# The Lévy-Leblond limit of the Dirac equation and g = 2

For an electron of mass $m$ and charge $-e$, with potential energy $V$ in a magnetic field $\mathbf B$, the Dirac equation has a limit $c\to\infty$ in which the large component $\psi_L$ and the scaled small component $\phi=c\,\psi_S$ both stay finite. The limit is the Lévy-Leblond equation, a pair of first-order equations whose metric acts on $\psi_L$ alone. It is equivalent to the Pauli Hamiltonian

$$H=\frac{\boldsymbol\pi^2}{2m}+V+\frac{e\hbar}{2m}\,\boldsymbol\sigma\cdot\mathbf B ,$$

where $\boldsymbol\pi$ is the kinetic momentum and $\boldsymbol\sigma$ the vector of Pauli matrices. The last term gives the electron spin the factor $g=2$.

## 1. Premises and conventions

**P1. Particle.** We use SI units with $e>0$. One electron obeys the stationary Dirac equation in the standard representation. Its energy $E$ is measured from the rest energy $mc^2$.

**P2. Fields.** The fields are classical and static. The electric field enters through a real potential energy $V(\mathbf r)$, and the magnetic field through a real, smooth vector potential with $\mathbf B=\nabla\times\mathbf A$. The magnetic coupling consists of replacing $\mathbf p=-i\hbar\nabla$ by

$$\boldsymbol\pi=\mathbf p+e\mathbf A .$$

No separate coupling of the spin to $\mathbf B$ is put in.

**P3. Limit.** We let $c\to\infty$ with $\hbar$, $m$, $e$ and the functions $V$ and $\mathbf A$ held fixed. For a Coulomb potential $V=-k/r$ this means that $k=e^2/4\pi\varepsilon_0$ is fixed, so that $\alpha=k/\hbar c$ goes to zero.

**P4. States.** We follow a family of normalised bound states, labelled by $c$, whose energy has a finite limit. The functions $\psi_L$ and $c\,\psi_S$ converge in norm. At each point where $V$ is finite they converge together with their first derivatives.

A two-spinor is a column of two complex functions of position, and the inner product is $\langle\chi|\eta\rangle=\int\chi^\dagger\eta\,d^3r$. The functions decay fast enough for surface terms to vanish in an integration by parts, so $\boldsymbol\sigma\cdot\boldsymbol\pi$ is Hermitian.

Repeated Cartesian indices are summed. The Pauli matrices satisfy $\sigma_i\sigma_j=\delta_{ij}+i\varepsilon_{ijl}\sigma_l$. Let $\mathbf F$ and $\mathbf G$ be vector operators that commute with $\boldsymbol\sigma$. Multiplying by $F_iG_j$, with the order of the factors kept, gives

$$(\boldsymbol\sigma\cdot\mathbf F)(\boldsymbol\sigma\cdot\mathbf G)=\mathbf F\cdot\mathbf G+i\boldsymbol\sigma\cdot(\mathbf F\times\mathbf G). \tag{1}$$

## 2. The Dirac equation in two-spinor blocks

Write the four-component wave function as an upper two-spinor $\psi_L$ and a lower two-spinor $\psi_S$. In the standard representation the mass term is $+mc^2$ on the upper block and $-mc^2$ on the lower one, and the kinetic term $c\,\boldsymbol\sigma\cdot\boldsymbol\pi$ connects the two. Subtracting $mc^2$ from both diagonal blocks, as P1 requires, gives

$$\begin{pmatrix}V&c\,\boldsymbol\sigma\cdot\boldsymbol\pi\\ c\,\boldsymbol\sigma\cdot\boldsymbol\pi&V-2mc^2\end{pmatrix}\begin{pmatrix}\psi_L\\ \psi_S\end{pmatrix}=E\begin{pmatrix}\psi_L\\ \psi_S\end{pmatrix}, \tag{2}$$

with the normalisation $\langle\psi_L|\psi_L\rangle+\langle\psi_S|\psi_S\rangle=1$.

Three of the four blocks diverge as $c\to\infty$, so the limit cannot be taken block by block in this form. To find how $\psi_S$ depends on $c$, solve the lower row for it at points where $2mc^2+E-V\neq0$:

$$\psi_S=\frac1c\left[2m+\frac{E-V}{c^2}\right]^{-1}\boldsymbol\sigma\cdot\boldsymbol\pi\,\psi_L . \tag{3}$$

At a point where $V$ is finite, the bracket tends to $2m$ by P3 and P4. Hence $\psi_S$ vanishes as $1/c$. The upper row of (2), however, contains the product $c\,\psi_S$, which stays finite. That product is therefore the variable to keep.

## 3. Scaling the small component

Define

$$\phi=c\,\psi_S,\qquad \lambda=\frac1{c^2}.$$

The function $\phi$ has the dimension of $\psi_L$ times a velocity. Substitute $\psi_S=\phi/c$ in (2). In the upper row the factors of $c$ cancel:

$$V\psi_L+\boldsymbol\sigma\cdot\boldsymbol\pi\,\phi=E\psi_L .$$

The lower row becomes $c\,\boldsymbol\sigma\cdot\boldsymbol\pi\,\psi_L+(V/c-2mc)\phi=(E/c)\phi$. Dividing it by $c$ gives

$$\boldsymbol\sigma\cdot\boldsymbol\pi\,\psi_L+(\lambda V-2m)\phi=\lambda E\phi .$$

Together the two rows form a generalised eigenvalue problem, $D_\lambda\Psi=EM_\lambda\Psi$, for the column $\Psi=(\psi_L,\phi)$:

$$\begin{pmatrix}V&\boldsymbol\sigma\cdot\boldsymbol\pi\\ \boldsymbol\sigma\cdot\boldsymbol\pi&\lambda V-2m\end{pmatrix}\begin{pmatrix}\psi_L\\ \phi\end{pmatrix}=E\begin{pmatrix}1&0\\0&\lambda\end{pmatrix}\begin{pmatrix}\psi_L\\ \phi\end{pmatrix}. \tag{4}$$

The substitution and the division amount to multiplying the operator in (2) from the right and from the left by the same real matrix $W=\mathrm{diag}(1,1/c)$. This has two consequences. The operator $D_\lambda$ is Hermitian, like the original one. And since $W$ is invertible for finite $c$, equations (2) and (4) have the same eigenvalues.

The matrix $M_\lambda=W^2$ is called the metric, because it expresses the norm in the new variables:

$$\langle\Psi|M_\lambda|\Psi\rangle=\langle\psi_L|\psi_L\rangle+\lambda\langle\phi|\phi\rangle=1 . \tag{5}$$

The speed of light now enters through $\lambda$, and both $D_\lambda$ and $M_\lambda$ are linear in $\lambda$.

## 4. The limit

The terms of (4) that contain $\lambda$ combine to $\lambda(V-E)\phi$. By P4, $E$ and $\phi$ have finite limits, so this expression tends to zero at each point where $V$ is finite. The other terms converge by P4 as well. What remains is the **Lévy-Leblond equation**:

$$V\psi_L+\boldsymbol\sigma\cdot\boldsymbol\pi\,\phi=E\psi_L , \tag{6a}$$

$$\boldsymbol\sigma\cdot\boldsymbol\pi\,\psi_L=2m\,\phi . \tag{6b}$$

The energy does not appear in (6b). That row is a constraint which fixes $\phi$ once $\psi_L$ is given.

The metric becomes $M_0=\mathrm{diag}(1,0)$. The norm of $\phi$ stays bounded by P4, so $\lambda\langle\phi|\phi\rangle\to0$, and (5) turns into

$$\langle\psi_L|\psi_L\rangle=1 .$$

Thus $\phi$ is finite but carries no probability. Orthogonality follows the same rule. For two solutions $\Psi_1$ and $\Psi_2$, the Hermiticity of $D_0$ gives $(E_1-E_2)\langle\Psi_1|M_0|\Psi_2\rangle=0$, so the large components of states with different energies are orthogonal by themselves.

The fate of the negative-energy solutions can be read from the free particle. Put $V=0$ and $\mathbf A=0$ in (4), and take a plane wave on which $\boldsymbol\sigma\cdot\mathbf p$ has the eigenvalue $p$ or $-p$. The determinant of the resulting $2\times2$ problem vanishes when $E(2m+\lambda E)=p^2$, with the roots

$$E=\frac{-m\pm\sqrt{m^2+\lambda p^2}}{\lambda}.$$

As $\lambda\to0$, the upper root tends to $p^2/2m$, while the lower root behaves as $-2m/\lambda$ and goes to $-\infty$. At $\lambda=0$ the quadratic equation has become linear, and the negative-energy branch has left the spectrum.

## 5. Eliminating the small component

Equation (6b) gives $\phi=\boldsymbol\sigma\cdot\boldsymbol\pi\,\psi_L/2m$. Inserting this in (6a) leaves an equation for one two-spinor:

$$H\psi_L=E\psi_L,\qquad H=\frac{(\boldsymbol\sigma\cdot\boldsymbol\pi)^2}{2m}+V . \tag{7}$$

Conversely, take a solution of (7) and define $\phi$ by (6b). Then (6a) holds. The solutions of (6) and (7) therefore correspond one to one, with the same energies and the same normalisation.

To evaluate the square, apply (1) with $\mathbf F=\mathbf G=\boldsymbol\pi$:

$$(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=\boldsymbol\pi^2+i\boldsymbol\sigma\cdot(\boldsymbol\pi\times\boldsymbol\pi).$$

The cross product consists of commutators; for example, its $z$ component is $\pi_x\pi_y-\pi_y\pi_x$. The components of $\mathbf p$ commute with each other, and so do those of $\mathbf A$. The product rule gives $[p_i,A_j]=-i\hbar\,\partial_iA_j$. Hence

$$[\pi_x,\pi_y]=e[p_x,A_y]+e[A_x,p_y]=-ie\hbar\,(\partial_xA_y-\partial_yA_x)=-ie\hbar B_z .$$

The other two components follow by cyclic permutation, so $\boldsymbol\pi\times\boldsymbol\pi=-ie\hbar\mathbf B$. Since $i(-i)=1$,

$$(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=\boldsymbol\pi^2+e\hbar\,\boldsymbol\sigma\cdot\mathbf B .$$

With this, (7) becomes the **Pauli Hamiltonian**:

$$H=\frac{\boldsymbol\pi^2}{2m}+V+\frac{e\hbar}{2m}\,\boldsymbol\sigma\cdot\mathbf B . \tag{8}$$

The derivation used P1 to P4. It involved no expansion in $\mathbf B$, and it holds for a field that varies in space.

## 6. Reading off g

Introduce the spin operator $\mathbf S=\hbar\boldsymbol\sigma/2$ and the Bohr magneton $\mu_B=e\hbar/2m$. We define the $g$ factor by writing the energy of the spin in the field as $g\mu_B\,\mathbf B\cdot\mathbf S/\hbar$. With this convention the magnetic moment is $-g\mu_B\mathbf S/\hbar$, and $g$ is positive when the moment is opposite to the spin. The last term of (8) is

$$\mu_B\,\boldsymbol\sigma\cdot\mathbf B=2\mu_B\,\frac{\mathbf B\cdot\mathbf S}{\hbar},\qquad\text{so}\qquad g=2 .$$

Neither (6) nor (8) contains $c$. The value $g=2$ thus belongs to the nonrelativistic limit itself.

To compare spin and orbital motion, take a uniform field of strength $B>0$ along $z$, in the gauge $\mathbf A=\tfrac12\mathbf B\times\mathbf r$. Here $\nabla\cdot\mathbf A=0$, so $\mathbf p\cdot\mathbf A=\mathbf A\cdot\mathbf p$. With $\mathbf L=\mathbf r\times\mathbf p$ we also have $2\mathbf A\cdot\mathbf p=BL_z$ and $\mathbf A^2=B^2(x^2+y^2)/4$. Expanding $\boldsymbol\pi^2=\mathbf p^2+2e\mathbf A\cdot\mathbf p+e^2\mathbf A^2$ gives

$$H=\frac{\mathbf p^2}{2m}+V+\frac{\mu_BB}{\hbar}(L_z+2S_z)+\frac{e^2B^2}{8m}(x^2+y^2). \tag{9}$$

Per unit of angular momentum, the spin couples to the field twice as strongly as the orbital motion.

Let $\xi_s$ be the constant unit spinors with $\sigma_z\xi_s=s\,\xi_s$, where $s=\pm1$. Apart from $\mu_BB\sigma_z$, every term of (9) is a multiple of the unit matrix in spin space. Each spatial eigenfunction of those terms, multiplied by $\xi_s$, is therefore an eigenfunction of $H$ with the additional energy $s\mu_BB$. The two spin states are separated by

$$\Delta E=2\mu_BB \tag{10}$$

at any strength of the uniform field, and $s=-1$ lies lower.

## 7. The limit in a finite basis

### Matrix equation

Expand the two components in two separate, finite, linearly independent sets of two-spinors:

$$\psi_L=\sum_\mu a_\mu\chi_\mu,\qquad \phi=\sum_\tau b_\tau\eta_\tau .$$

We require the following matrix elements to be finite, and each $\boldsymbol\sigma\cdot\boldsymbol\pi\,\chi_\mu$ to be square integrable. Let $O^L$ and $V^L$ be the overlap and potential matrices of the $\chi_\mu$, and $O^S$ and $V^S$ those of the $\eta_\tau$. The coupling matrix is $\Pi_{\tau\mu}=\langle\eta_\tau|\boldsymbol\sigma\cdot\boldsymbol\pi|\chi_\mu\rangle$. Projecting the upper row of (4) on the $\chi_\mu$ and the lower row on the $\eta_\tau$ gives

$$\begin{pmatrix}V^L&\Pi^\dagger\\ \Pi&\lambda V^S-2mO^S\end{pmatrix}\begin{pmatrix}a\\b\end{pmatrix}=E\begin{pmatrix}O^L&0\\0&\lambda O^S\end{pmatrix}\begin{pmatrix}a\\b\end{pmatrix}.$$

Linear independence makes $O^S$ invertible. At $\lambda=0$ the lower row thus gives $b=(O^S)^{-1}\Pi a/2m$, and the upper row becomes

$$(V^L+K)\,a=E\,O^La,\qquad K=\frac{1}{2m}\,\Pi^\dagger(O^S)^{-1}\Pi . \tag{11}$$

### Comparison with the Pauli matrix

Expanding (7) directly in the $\chi_\mu$ gives an equation of the same form, with $K$ replaced by

$$T_{\mu\nu}=\frac1{2m}\langle\boldsymbol\sigma\cdot\boldsymbol\pi\,\chi_\mu|\boldsymbol\sigma\cdot\boldsymbol\pi\,\chi_\nu\rangle .$$

The matrix $T$ contains the kinetic energy and all the magnetic terms of (8). To compare it with $K$, introduce the orthogonal projector on the small-component space,

$$P=\sum_{\tau,\tau'}|\eta_\tau\rangle\,[(O^S)^{-1}]_{\tau\tau'}\langle\eta_{\tau'}| .$$

By (11), $K$ is obtained from $T$ by inserting $P$ between the two factors $\boldsymbol\sigma\cdot\boldsymbol\pi$. Since $1-P$ is an orthogonal projector too, every coefficient vector $a$ satisfies

$$a^\dagger(T-K)\,a=\frac1{2m}\,\big\|(1-P)\,\boldsymbol\sigma\cdot\boldsymbol\pi\,\psi_L\big\|^2\ \ge\ 0 . \tag{12}$$

Three consequences follow.

1. **Direction of the error.** By the min-max theorem, each eigenvalue of (11) lies at or below the corresponding eigenvalue of the Pauli Hamiltonian in the same large-component basis.
2. **Magnetic balance.** The right side of (12) vanishes for all $a$ if and only if the small-component space contains every $\boldsymbol\sigma\cdot\boldsymbol\pi\,\chi_\mu$. Under this condition, called magnetic balance, $K=T$, and the matrix limit reproduces the whole of (8).
3. **Kinetic balance.** Let both bases be independent of the field, and let the small-component space contain every $\boldsymbol\sigma\cdot\mathbf p\,\chi_\mu$. This condition is called kinetic balance. The projector $1-P$ then annihilates $\boldsymbol\sigma\cdot\mathbf p\,\psi_L$, and the right side of (12) reduces to $e^2\|(1-P)\,\boldsymbol\sigma\cdot\mathbf A\,\psi_L\|^2/2m$. This is quadratic in $\mathbf A$. Hence $K$ and $T$ agree in zeroth and first order in the field, and the spin term keeps $g=2$.

## 8. The hydrogen 1s level

We take the nucleus to be a point charge fixed at the origin, without a magnetic moment, so $V=-k/r$. The field is uniform, with the gauge of Section 6. Define $a_0=\hbar^2/mk$, $E_h=k/a_0$ and the normalised functions

$$u_\zeta(r)=\sqrt{\zeta^3/\pi}\;e^{-\zeta r}.$$

The radial integrals below follow from $\int_0^\infty r^ne^{-\beta r}dr=\Gamma(n+1)/\beta^{n+1}$, valid for $n>-1$ and $\beta>0$.

### Levels in the limit

At $B=0$, equation (9) is the Schrödinger Hamiltonian of hydrogen. Its ground state is $u_\zeta$ with $\zeta=1/a_0$, and the energy is $-E_h/2$. This function is spherical, so $L_z$ annihilates it, and $\langle x^2+y^2\rangle=\tfrac23\langle r^2\rangle=2a_0^2$. Taking the expectation value of the last term of (9) gives, through order $B^2$,

$$E_s=-\frac{E_h}{2}+s\,\mu_BB+\frac{e^2B^2a_0^2}{4m}. \tag{13}$$

The last term, the diamagnetic shift, is the same for both spin states and drops out of the splitting.

### Three identities for radial functions

Let $f(r)$ be a real radial function and $\hat{\mathbf r}=\mathbf r/r$. Since $\nabla f=f'\hat{\mathbf r}$,

$$\boldsymbol\sigma\cdot\mathbf p\,f\xi_s=-i\hbar f'\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\xi_s . \tag{14}$$

The vector field $f\hat{\mathbf r}$ has zero curl and the divergence $f'+2f/r$. Equation (1) then gives

$$\boldsymbol\sigma\cdot\mathbf p\,\big(i\boldsymbol\sigma\cdot\hat{\mathbf r}\,f\xi_s\big)=\hbar\left(f'+\frac{2f}{r}\right)\xi_s . \tag{15}$$

In our gauge $\hat{\mathbf r}\cdot\mathbf A=0$, so (1) also gives $-i(\boldsymbol\sigma\cdot\hat{\mathbf r})(\boldsymbol\sigma\cdot\mathbf A)=\boldsymbol\sigma\cdot(\hat{\mathbf r}\times\mathbf A)$. The cross product is $\tfrac r2[\mathbf B-\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf B)]$. The angular average of $\hat r_i\hat r_j$ is $\delta_{ij}/3$, so the cross product averages to $r\mathbf B/3$. For real radial functions $f_1$ and $f_2$, therefore,

$$\langle i\boldsymbol\sigma\cdot\hat{\mathbf r}\,f_1\xi_{s'}|\,e\,\boldsymbol\sigma\cdot\mathbf A\,|f_2\xi_s\rangle=\delta_{ss'}\,\frac{s\,eB}{3}\int r f_1f_2\,d^3r . \tag{16}$$

### Approach to the limit

For $B=0$ and $\alpha<1$, we solve (4) at finite $c$ with the unnormalised trial functions

$$\psi_L=f\xi_s,\qquad \phi=q\,i\boldsymbol\sigma\cdot\hat{\mathbf r}\,f\xi_s,\qquad f=r^{\gamma-1}e^{-\zeta r},$$

where $q$, $\gamma>0$ and $\zeta>0$ are real constants to be found. By (14) and (15), the two rows become

$$\hbar q\left(f'+\frac{2f}{r}\right)=\left(E+\frac kr\right)f,\qquad -\hbar f'=q\left[2m+\lambda\left(E+\frac kr\right)\right]f .$$

Insert $f'/f=(\gamma-1)/r-\zeta$. In each equation the terms in $1/r$ and the constant terms must match separately, which gives four conditions:

$$\hbar q(1+\gamma)=k,\qquad E=-\hbar q\zeta,\qquad \hbar(1-\gamma)=\lambda qk,\qquad \hbar\zeta=q(2m+\lambda E).$$

The first and third give $1-\gamma^2=\lambda k^2/\hbar^2=\alpha^2$ and $1+\lambda q^2=2/(1+\gamma)$. Inserting the second in the fourth gives $\hbar\zeta(1+\lambda q^2)=2mq$, and hence $\zeta=mk/\hbar^2$. The solution is

$$\gamma=\sqrt{1-\alpha^2},\qquad \zeta=\frac1{a_0},\qquad q=\frac{k}{\hbar(1+\gamma)},\qquad E=-\frac{E_h}{1+\gamma}.$$

As $c\to\infty$ we get $\gamma\to1$, $E\to-E_h/2$ and $q\to\hbar/2ma_0$. The function $f$ tends to $e^{-r/a_0}$, together with its derivative for $r>0$, and in norm by dominated convergence. This verifies P4 for the field-free 1s state. By (14), the limiting pair obeys the constraint (6b).

Now switch on the field. It adds $e\,\boldsymbol\sigma\cdot\mathbf A$ to both off-diagonal blocks of $D_\lambda$ and leaves the metric unchanged. By (16) this perturbation does not mix the two degenerate states $s=\pm1$. Collect the terms of (4) that are of first order in $B$ and project them on the unperturbed solution. The correction to the wave function drops out because $D_\lambda-EM_\lambda$ is Hermitian, leaving

$$E_s^{(1)}=\frac{2\,\mathrm{Re}\,\langle\phi|e\,\boldsymbol\sigma\cdot\mathbf A|\psi_L\rangle}{\langle\psi_L|\psi_L\rangle+\lambda\langle\phi|\phi\rangle}=\frac{2s\,eB}{3}\,\frac{q}{1+\lambda q^2}\,\langle r\rangle .$$

Here $\langle r\rangle=(2\gamma+1)/2\zeta$ is the mean radius in the density $f^2$. We found above that $q/(1+\lambda q^2)=\hbar\zeta/2m$. Thus $E_s^{(1)}=s\mu_BB(1+2\gamma)/3$. Writing the first-order splitting as $g_D\mu_BB$, we obtain

$$g_D=\frac23\left(1+2\sqrt{1-\alpha^2}\right)=2-\frac23\alpha^2+O(\alpha^4). \tag{17}$$

This tends to the Lévy-Leblond value 2, with a leading correction of order $1/c^2$.

### A basis with one function per spin state

To see how (11) depends on the small-component basis, set $\zeta=1/a_0$, choose an exponent ratio $t>0$, and take

$$\chi_s=u_\zeta\,\xi_s,\qquad \eta_s=i\boldsymbol\sigma\cdot\hat{\mathbf r}\,u_{t\zeta}\,\xi_s .$$

Both overlap matrices are unit matrices, and $V^L$ is $-E_h$ times the unit matrix. The two radial integrals we need are

$$w=\int u_{t\zeta}u_\zeta\,d^3r=\frac{8t^{3/2}}{(1+t)^3},\qquad \int r\,u_{t\zeta}u_\zeta\,d^3r=\frac{3w}{(1+t)\zeta}.$$

By (14) and (16), $\Pi$ is diagonal in $s$, with the elements

$$\Pi_s=w\left[\hbar\zeta+\frac{s\,eB}{(1+t)\zeta}\right].$$

Equation (11) gives $E_s=-E_h+\Pi_s^2/2m$. Expanding the square and using $\hbar^2\zeta^2/m=E_h$, we find

$$E_s=\left(\frac{w^2}{2}-1\right)E_h+\frac s2\,g_t\,\mu_BB+\frac{w^2e^2B^2a_0^2}{2m(1+t)^2},\qquad g_t=\frac{4w^2}{1+t}=\frac{256\,t^3}{(1+t)^7}. \tag{18}$$

For $t=1$, equation (14) gives $\boldsymbol\sigma\cdot\mathbf p\,\chi_s=\hbar\zeta\,\eta_s$, so the basis is kinetically balanced. Then $w=1$, the field-free energy is $-E_h/2$, and $g_t=2$. The diamagnetic shift is $e^2B^2a_0^2/8m$, half of that in (13); the missing half is the quadratic remainder in (12).

For $t\neq1$ we have $w<1$, so the field-free energy falls below $-E_h/2$, in agreement with (12). The slope of $g_t$ at $t=1$ is $-1$. A mismatch of the exponents therefore changes the $g$ factor in first order, although $c$ is already infinite.

## 9. Numerical illustration

Take the hydrogen 1s level, under the premises of Sections 1 and 8, in a field of 0.35 T. The Bohr magneton is 57.8838 μeV/T. In the Lévy-Leblond limit, equation (10) gives a Zeeman splitting $\Delta E=2\mu_BB$ of **40.5187 μeV**, which corresponds to a frequency $\Delta E/h$ of **9.79737 GHz**. The diamagnetic term of (13) raises both levels by 1.51 × 10⁻¹¹ eV.

For finite $c$ we use (17) with the fine-structure constant $\alpha$ = 0.0072974. For the finite basis we use (18), once with $t=1$ and once with an assumed model ratio $t$ = 2.

| Treatment | $g$ factor | Splitting (μeV) |
|---|---|---|
| Lévy-Leblond limit, (10) | 2 | 40.5187 |
| Dirac equation, first order in $B$, (17) | 1.9999645 | 40.5180 |
| Kinetically balanced basis, (18) with $t=1$ | 2 | 40.5187 |
| Unbalanced basis, (18) with $t$ = 2 | 0.9364 | 18.97 |

Keeping $c$ finite lowers the splitting by the fraction 1.78 × 10⁻⁵, which is $\alpha^2/3$ to leading order. The unbalanced model basis gives 0.468 times the Lévy-Leblond splitting, less than half of it. The kinetically balanced basis reproduces the full 40.5187 μeV that follows from $g=2$.

The $g$ factor of the finite basis crosses the Lévy-Leblond value 2 at $t=1$ with a nonzero slope, so a small mismatch of the exponents can shift it in either direction. The curve is $g_t$ from (18), plotted against the exponent ratio $t$ for $\zeta=1/a_0$ and infinite $c$. It peaks at 2.15 for $t=3/4$, has dropped to 0.9364 at the model ratio $t$ = 2, and tends to zero for both very small and very large $t$.

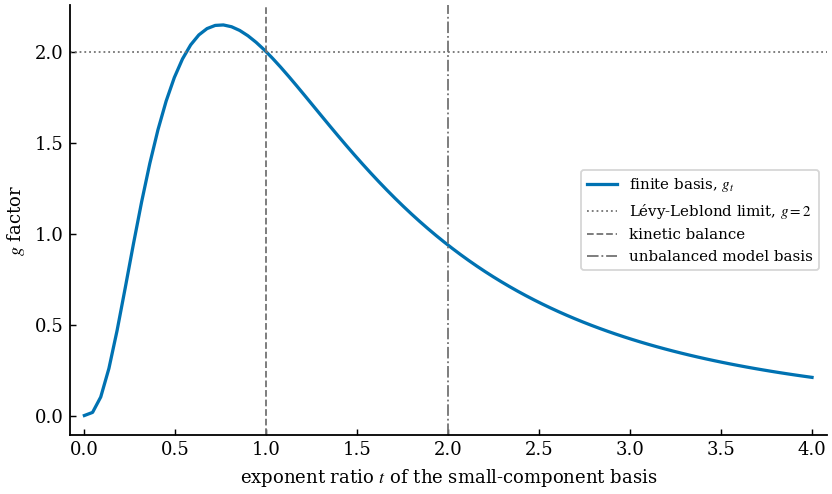

